\section*{Tamm end state of a semi-infinite chain}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item[(P1)] One electron moves on fixed sites $n=0,1,2,\dots$ at positions $x_n=na$. Each site carries one orbital $|n\rangle$, with $\langle m|n\rangle=\delta_{mn}$. The Hamiltonian does not act on spin, so the spin label is dropped.
\item[(P2)] Neighbouring sites are coupled by the matrix element $-t$, with $t>0$. It is the same on every bond, the first included. There is no other coupling.
\item[(P3)] The sites $n\ge1$ share one on-site energy, taken as the zero of energy. The end site $n=0$ has the on-site energy $U$, real and of either sign.
\item[(P4)] The parameters $t$ and $U$ do not depend on time or on the state of the electron.
\end{itemize}

These premises are the range of validity of all that follows. They give
\begin{equation}
H=U\,|0\rangle\langle0|-t\sum_{n=0}^{\infty}\bigl(|n\rangle\langle n+1|+|n+1\rangle\langle n|\bigr).
\label{eq:H}
\end{equation}
Write $\psi_n=\langle n|\psi\rangle$ and $u=U/t$. A \emph{bound state} is a nonzero solution of $H\psi=E\psi$ with $\sum_n|\psi_n|^2<\infty$. Its \emph{end-site weight} is $w=|\psi_0|^2$ after normalisation to one. The interval $-2t\le E\le2t$ is called the \emph{band}.

The sum in \eqref{eq:H} consists of a shift operator and its adjoint, each of norm one, so $\|H\|\le2t+|U|$. A bounded symmetric operator is self-adjoint. Hence the eigenvalues of $H$ are real, and the search for bound states can be restricted to real $E$.

\subsection*{2. Recurrence and boundary condition}

Project $H\psi=E\psi$ on $\langle n|$. The interior sites have two neighbours and the end site has one:
\begin{equation}
-t(\psi_{n-1}+\psi_{n+1})=E\psi_n,\qquad n\ge1,
\label{eq:bulk}
\end{equation}
\begin{equation}
U\psi_0-t\psi_1=E\psi_0.
\label{eq:end}
\end{equation}
Since $t\ne0$, \eqref{eq:end} fixes $\psi_1$ from $\psi_0$, and \eqref{eq:bulk} then fixes $\psi_2,\psi_3,\dots$ in turn. Two consequences follow. At each $E$ the solutions form a one-dimensional space, so no eigenvalue is degenerate. A nonzero solution has $\psi_0\ne0$, so every bound state has weight on the end site.

Define an auxiliary amplitude $\psi_{-1}$ by requiring \eqref{eq:bulk} to hold at $n=0$ as well. It belongs to no site and is not counted in the norm. Subtracting that equation from \eqref{eq:end} leaves
\begin{equation}
U\psi_0+t\psi_{-1}=0.
\label{eq:bc}
\end{equation}
The problem is now a recurrence with constant coefficients for all $n\ge0$, together with the boundary condition \eqref{eq:bc}. The recurrence contains $E$ but not $U$; the boundary condition contains $U$ but not $E$.

\subsection*{3. Solutions of the recurrence}

Insert $\psi_n=\lambda^n$, with $\lambda\ne0$, in \eqref{eq:bulk} and divide by $\lambda^n$:
\begin{equation}
E=-t\left(\lambda+\frac1\lambda\right),\qquad\text{that is,}\qquad\lambda^2+\frac Et\,\lambda+1=0.
\label{eq:char}
\end{equation}
The product of the two roots is one. Call them $\lambda$ and $1/\lambda$, labelled so that $|\lambda|\le1$. They coincide when the discriminant vanishes, at $|E|=2t$.

Two consecutive amplitudes determine a solution of the recurrence, so its solution space is two-dimensional. For distinct roots the two power sequences are independent, and the general solution is
\begin{equation}
\psi_n=A\lambda^n+B\lambda^{-n}.
\label{eq:gen}
\end{equation}
Each coefficient can be isolated by combining neighbouring amplitudes:
\begin{equation}
\begin{aligned}
\psi_{n+1}-\lambda^{-1}\psi_n&=A\,(\lambda-\lambda^{-1})\,\lambda^{n},\\
\psi_{n+1}-\lambda\,\psi_n&=-B\,(\lambda-\lambda^{-1})\,\lambda^{-n}.
\end{aligned}
\label{eq:isolate}
\end{equation}
A square-summable sequence tends to zero. For a bound state, both left sides therefore tend to zero as $n\to\infty$. There are three cases.

\paragraph{Inside the band, $|E|<2t$.}
The roots are $e^{\pm ik}$, with
\begin{equation}
E=-2t\cos k,\qquad0<k<\pi.
\label{eq:band}
\end{equation}
The right sides of \eqref{eq:isolate} have moduli independent of $n$. They tend to zero only if $A=B=0$, so there is no bound state. The solution that obeys the boundary condition is the standing wave
\begin{equation}
\psi_n\propto\sin\bigl((n+1)k\bigr)+u\sin(nk).
\label{eq:standing}
\end{equation}
Indeed, this combination of $e^{\pm ikn}$ has $\psi_0=\sin k$ and $\psi_{-1}=-u\sin k$, which satisfy \eqref{eq:bc}.

\paragraph{At the band edges, $|E|=2t$.}
The double root is $\lambda=1$ at $E=-2t$ and $\lambda=-1$ at $E=2t$. Substitution shows that $n\lambda^n$ is a second solution, so $\psi_n=(A+Bn)\lambda^n$. This tends to zero only if $A=B=0$. Again there is no bound state.

\paragraph{Outside the band, $|E|>2t$.}
The roots are real and distinct, with $0<|\lambda|<1$. Since $|\lambda|^{-n}$ grows, the second line of \eqref{eq:isolate} forces $B=0$. The remaining sequence is square-summable. Thus every bound state has the form
\begin{equation}
\psi_n=A\lambda^n,\qquad\lambda\ \text{real},\qquad0<|\lambda|<1.
\label{eq:decay}
\end{equation}

\subsection*{4. The end state}

\paragraph{Decay factor.}
Insert \eqref{eq:decay} in \eqref{eq:bc}. With $A\ne0$ this gives $U+t/\lambda=0$. For $U=0$ there is no solution. For $U\ne0$ there is one,
\begin{equation}
\lambda_b=-\frac tU.
\label{eq:lambda}
\end{equation}

\paragraph{Existence.}
The requirement $|\lambda_b|<1$ is equivalent to $|U|>t$, so this condition is necessary. It is also sufficient: when it holds, $\lambda_b^n$ is square-summable, satisfies \eqref{eq:bc}, and solves the recurrence at the energy given by \eqref{eq:char}. At $|U|=t$ the sequence has constant modulus and cannot be normalised.

\paragraph{Energy.}
Put \eqref{eq:lambda} in \eqref{eq:char}:
\begin{equation}
E_b=-t\left(-\frac tU-\frac Ut\right)=U+\frac{t^2}{U}.
\label{eq:energy}
\end{equation}

\paragraph{Normalisation.}
The norm is a geometric series with ratio $\lambda_b^2<1$:
\begin{equation}
1=|A|^2\sum_{n=0}^\infty\lambda_b^{2n}=\frac{|A|^2}{1-\lambda_b^2}.
\label{eq:norm}
\end{equation}
Choose the phase so that $A>0$. Since $\psi_0=A$, the end-site weight is $w=1-\lambda_b^2$.

\paragraph{Result.}
Under (P1)--(P4) the chain has no bound state for $|U|\le t$. For $|U|>t$ it has one, the Tamm end state:
\begin{equation}
\boxed{\;\psi_n=\sqrt{1-\frac{t^2}{U^2}}\left(-\frac tU\right)^{n},\qquad
E_b=U+\frac{t^2}{U},\qquad
w=1-\frac{t^2}{U^2}.\;}
\label{eq:result}
\end{equation}

\subsection*{5. Properties of the end state}

\paragraph{Side of the band and sign pattern.}
By \eqref{eq:energy}, $E_b$ has the sign of $U$. For $U<-t$ the level lies below the band; then $\lambda_b>0$ and all amplitudes have the same sign. For $U>t$ it lies above the band; then $\lambda_b<0$ and the amplitudes alternate.

The two cases are related by the unitary operator $S|n\rangle=(-1)^n|n\rangle$, which equals its own inverse. It reverses every hopping term and leaves the on-site term unchanged:
\begin{equation}
S\,H(t,U)\,S=H(-t,U)=-H(t,-U).
\label{eq:sym}
\end{equation}
So reversing $U$ reflects the spectrum about zero. Also, if the hopping element is written $+t$, the factor $(-t/U)^n$ becomes $(t/U)^n$, while $E_b$, $w$ and the threshold stay the same.

\paragraph{Distance from the band.}
The separation of the level from the nearer band edge is
\begin{equation}
\Delta=|E_b|-2t=\frac{U^2+t^2-2t|U|}{|U|}=\frac{(|U|-t)^2}{|U|}.
\label{eq:gap}
\end{equation}

\paragraph{Spatial extent.}
Define the amplitude decay length $\xi$ by $|\psi_n|=\psi_0\,e^{-x_n/\xi}$. Then $e^{-a/\xi}=t/|U|$, and
\begin{equation}
\xi=\frac{a}{\ln(|U|/t)},\qquad|E_b|=2t\cosh\frac a\xi.
\label{eq:xi}
\end{equation}
The probability decays with the length $\xi/2$. The probability on site $n$, and its finite geometric sum over the sites $0$ to $n$, are
\begin{equation}
P_n=w\,\lambda_b^{2n},\qquad C_n=\sum_{m=0}^{n}P_m=1-\lambda_b^{2(n+1)}.
\label{eq:prob}
\end{equation}
Differentiating the geometric series gives $\sum_n nq^n=q/(1-q)^2$ for $|q|<1$. With $q=\lambda_b^2$, the mean distance from the end site is
\begin{equation}
\langle x\rangle=a\sum_{n=0}^\infty nP_n=\frac{a\lambda_b^2}{1-\lambda_b^2}=\frac{a\,t^2}{U^2-t^2}.
\label{eq:mean}
\end{equation}

\paragraph{Response to the end-site energy.}
From \eqref{eq:H}, $\partial H/\partial U=|0\rangle\langle0|$. The Hellmann--Feynman theorem applies to a normalised, isolated, nondegenerate eigenstate and gives $dE_b/dU=|\psi_0|^2$. Differentiating \eqref{eq:energy},
\begin{equation}
\frac{dE_b}{dU}=1-\frac{t^2}{U^2}=w,
\label{eq:HF}
\end{equation}
in agreement with the weight found from the norm.

\paragraph{Limits.}
Set $|U|=t(1+\epsilon)$ with $\epsilon>0$. Then
\begin{equation}
\Delta=\frac{t\,\epsilon^2}{1+\epsilon},\qquad
w=\frac{\epsilon(2+\epsilon)}{(1+\epsilon)^2},\qquad
\xi=\frac{a}{\ln(1+\epsilon)}.
\label{eq:threshold}
\end{equation}
As $\epsilon\to0$, the leading terms are $t\epsilon^2$, $2\epsilon$ and $a/\epsilon$. The level joins the band edge quadratically, the end-site weight vanishes linearly, and the decay length diverges. In the opposite limit $|U|/t\to\infty$, $w\to1$ and $E_b/U\to1$: the state tends to the orbital $|0\rangle$.

The shift $|U|/t$ is varied at fixed $t$ in the figure, which shows the largest $|E|$ in the spectrum and holds for either sign of $U$. Up to the threshold $|U|=t$ this energy is the band edge $2t$. Beyond it, it belongs to the end state, $|E_b|=|U|+t^2/|U|$, which leaves the edge quadratically and approaches the line $|E|=|U|$ of the isolated end orbital from above.

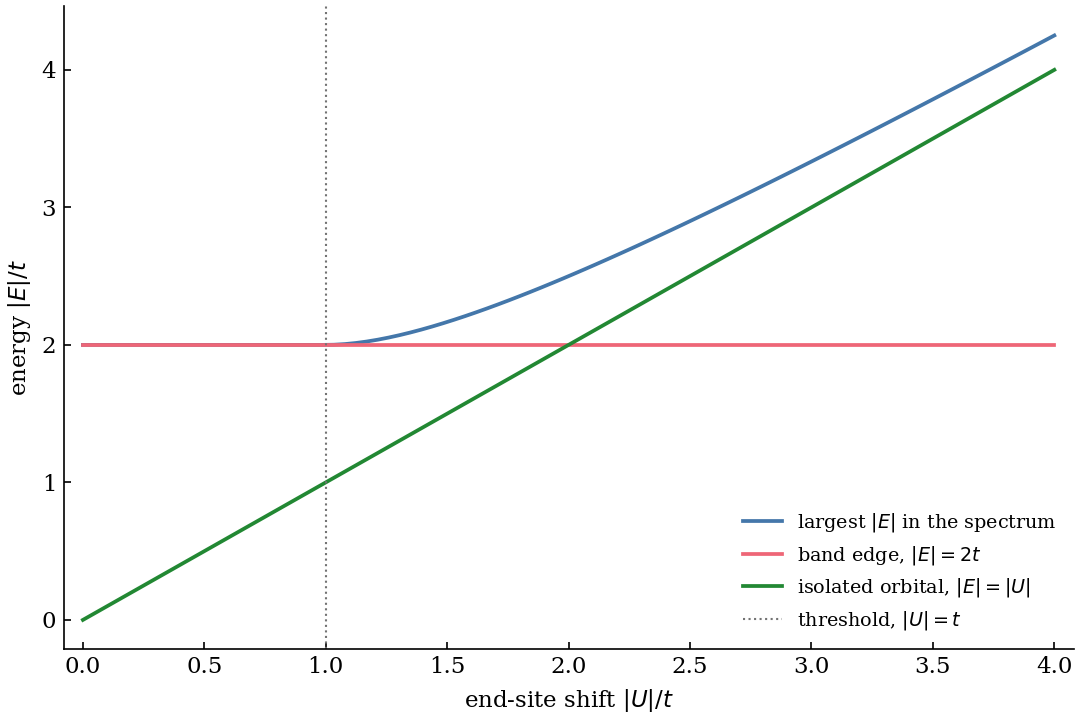

\subsection*{6. Origin of the threshold}

For any square-summable $\psi$, expand the squared differences and sums across the bonds:
\begin{equation}
\sum_{n=0}^\infty|\psi_{n+1}\mp\psi_n|^2
=2\sum_{n=0}^\infty|\psi_n|^2-|\psi_0|^2\mp2\,\mathrm{Re}\sum_{n=0}^\infty\psi_n^*\psi_{n+1}.
\label{eq:squares}
\end{equation}
The term $-|\psi_0|^2$ appears because the end site belongs to one bond and every other site to two. By \eqref{eq:H}, $\langle\psi|H|\psi\rangle=U|\psi_0|^2-2t\,\mathrm{Re}\sum_n\psi_n^*\psi_{n+1}$. Eliminating the last sum with \eqref{eq:squares} gives
\begin{equation}
\begin{aligned}
\langle\psi|(2t+H)|\psi\rangle&=t\sum_{n=0}^\infty|\psi_{n+1}-\psi_n|^2+(t+U)\,|\psi_0|^2,\\
\langle\psi|(2t-H)|\psi\rangle&=t\sum_{n=0}^\infty|\psi_{n+1}+\psi_n|^2+(t-U)\,|\psi_0|^2.
\end{aligned}
\label{eq:forms}
\end{equation}
For $|U|\le t$ both right sides are nonnegative, so the whole spectrum lies in the band. A level below the band makes the first line negative, which needs $U<-t$. A level above the band makes the second line negative, which needs $U>t$. The threshold is thus the term $t|\psi_0|^2$ left by the missing bond, which the shift must outweigh.

\subsection*{7. Spectrum seen from the end site}

\paragraph{Resolvent.}
For nonreal $z$ the operator $z-H$ has a bounded inverse, because $H$ is self-adjoint. Define
\begin{equation}
g(z)=\langle0|(z-H)^{-1}|0\rangle=\int\frac{d\mu(E)}{z-E}.
\label{eq:gdef}
\end{equation}
The second form is the spectral theorem. The measure $\mu$ is the energy distribution of an electron placed in $|0\rangle$, and its total mass is $\langle0|0\rangle=1$.

Let $\phi=(z-H)^{-1}|0\rangle$, so that $\phi_0=g$. The rows $n\ge1$ of $(z-H)\phi=|0\rangle$ are the recurrence \eqref{eq:bulk} with $z$ in place of $E$. A root of \eqref{eq:char} on the unit circle would put $z$ in the band, so here $|\lambda|<1$. As $\phi$ is square-summable, \eqref{eq:isolate} again removes the growing term, and $\phi_n=g\lambda^n$. The row $n=0$ reads $(z-U)g+t\lambda g=1$. Using $z+t\lambda=-t/\lambda$,
\begin{equation}
g(z)=-\frac{\lambda}{t+U\lambda},\qquad z=-t\left(\lambda+\frac1\lambda\right),\qquad|\lambda|<1.
\label{eq:g}
\end{equation}

\paragraph{Pole.}
Off the band $\lambda$ is a simple root and hence analytic in $z$. So \eqref{eq:g} continues to real $z$ outside the band, and is analytic there except where $t+U\lambda=0$. That zero is $\lambda_b$, and it lies inside the unit circle if and only if $|U|>t$. To find the residue, factorise
\begin{equation}
z-E_b=-\frac{(t+U\lambda)(U+t\lambda)}{U\lambda},
\label{eq:factor}
\end{equation}
as is verified by multiplying out. Then
\begin{equation}
\lim_{z\to E_b}(z-E_b)\,g(z)=\lim_{\lambda\to\lambda_b}\left(1+\frac{t\lambda}{U}\right)=1-\frac{t^2}{U^2}.
\label{eq:residue}
\end{equation}
Thus $\mu$ has a point mass $w$ at $E_b$ and no other mass outside the band.

\paragraph{Continuum.}
Write $\lambda=re^{ik}$ with $0<r<1$. Then $\mathrm{Im}\,z=t(r^{-1}-r)\sin k$, which is positive for $0<k<\pi$. Approaching the band from above therefore means $\lambda\to e^{ik}$, with $E$ and $k$ related by \eqref{eq:band}. In this limit
\begin{equation}
g(E+i0)=-\frac{1}{U+te^{-ik}}=-\frac{U+te^{ik}}{U^2+t^2+2Ut\cos k}.
\label{eq:gband}
\end{equation}
This boundary value is continuous inside the band. By Stieltjes inversion, $\mu$ has there the density $\rho=-\mathrm{Im}\,g(E+i0)/\pi$, the local density of states of the end site per spin direction. With $2t\cos k=-E$ and $2t\sin k=\sqrt{4t^2-E^2}$,
\begin{equation}
\rho(E)=\frac{\sqrt{4t^2-E^2}}{2\pi\,(U^2+t^2-UE)},\qquad|E|<2t.
\label{eq:ldos}
\end{equation}
The edges carry no point mass, since by Section 3 they are not eigenvalues. At $E=\pm2t$ the bracket in the denominator equals $(U\mp t)^2$. For $|U|\ne t$ the density therefore vanishes as a square root at both edges. At $|U|=t$ the bracket has a simple zero at the edge from which the end state emerges, and $\rho$ diverges there as an inverse square root. At the band centre,
\begin{equation}
\rho(0)=\frac{t}{\pi\,(U^2+t^2)}.
\label{eq:centre}
\end{equation}

\subsection*{8. Sum rule}

The weight of $|0\rangle$ in the band follows from \eqref{eq:ldos} with $dE=2t\sin k\,dk$:
\begin{equation}
W(u)=\int_{-2t}^{2t}\rho(E)\,dE=\frac2\pi\int_0^\pi\frac{\sin^2k}{1+2u\cos k+u^2}\,dk.
\label{eq:Wint}
\end{equation}
For $|u|<1$, take the imaginary part of the geometric series for $e^{ik}/(1+ue^{ik})$:
\begin{equation}
\frac{\sin k}{1+2u\cos k+u^2}=\sum_{m=0}^\infty(-u)^m\sin\bigl((m+1)k\bigr).
\label{eq:series}
\end{equation}
The series converges uniformly in $k$, so it may be multiplied by $\sin k$ and integrated term by term. Orthogonality of the sines on $(0,\pi)$ leaves the term $m=0$, whose integral is $\pi/2$. Hence $W=1$.

For $u=\pm1$ the integrand in \eqref{eq:Wint} reduces to $(1\mp\cos k)/2$, and again $W=1$. For $|u|>1$, taking $u^2$ out of the denominator shows that $W(u)=W(1/u)/u^2$, and $W(1/u)=1$ by the first case. Together,
\begin{equation}
W=\begin{cases}1,&|U|\le t,\\ t^2/U^2,&|U|>t.\end{cases}
\label{eq:W}
\end{equation}
Up to the threshold the band holds the whole weight of the end orbital. Beyond it, $W+w=1$: the weight lost by the band is the weight of the end state, and the two together exhaust $\mu$.

\subsection*{9. Illustration: end atom of a model Au chain on Si(553)}

Represent one end of an Au chain on Si(553) by a model obeying (P1)--(P4), with the end atom as site $n=0$. The model contains no substrate orbitals; the surface enters through the parameters. Take an assumed hopping $t=0.6$~eV, an assumed end-site shift $U=-1.0$~eV and an assumed spacing $a=0.4$~nm. The results below belong to this model and are not properties of the material.

The band runs from $-1.20$~eV to $1.20$~eV. Since $|U|/t=1.67$ exceeds one, an end state exists. The shift is negative, so the level lies below the band and its amplitudes have one sign, with $\lambda_b=0.600$. Equations \eqref{eq:result} and \eqref{eq:gap} give
\begin{equation}
E_b=-1.36\ \mathrm{eV},\qquad\Delta=160\ \mathrm{meV},\qquad w=0.640.
\label{eq:numbers}
\end{equation}
From \eqref{eq:xi} and \eqref{eq:mean}, the amplitude decay length is $\xi=0.783$~nm and the mean distance from the end atom is $\langle x\rangle=0.225$~nm, less than one spacing. The probabilities \eqref{eq:prob} on the first four sites are:

\begin{center}
\begin{tabular}{ccc}
\hline
site $n$ & $P_n$ & $C_n$\\
\hline
0 & 0.640 & 0.640\\
1 & 0.230 & 0.870\\
2 & 0.083 & 0.953\\
3 & 0.030 & 0.983\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:centre}, the shift lowers the density of states of the end atom at the band centre from $0.531$~eV$^{-1}$ at $U=0$ to $0.140$~eV$^{-1}$. By \eqref{eq:W}, the band keeps the fraction $W=0.360$ of the end orbital. The remaining fraction $w=0.640$, more than half, lies in the Tamm level $160$~meV below the lower band edge.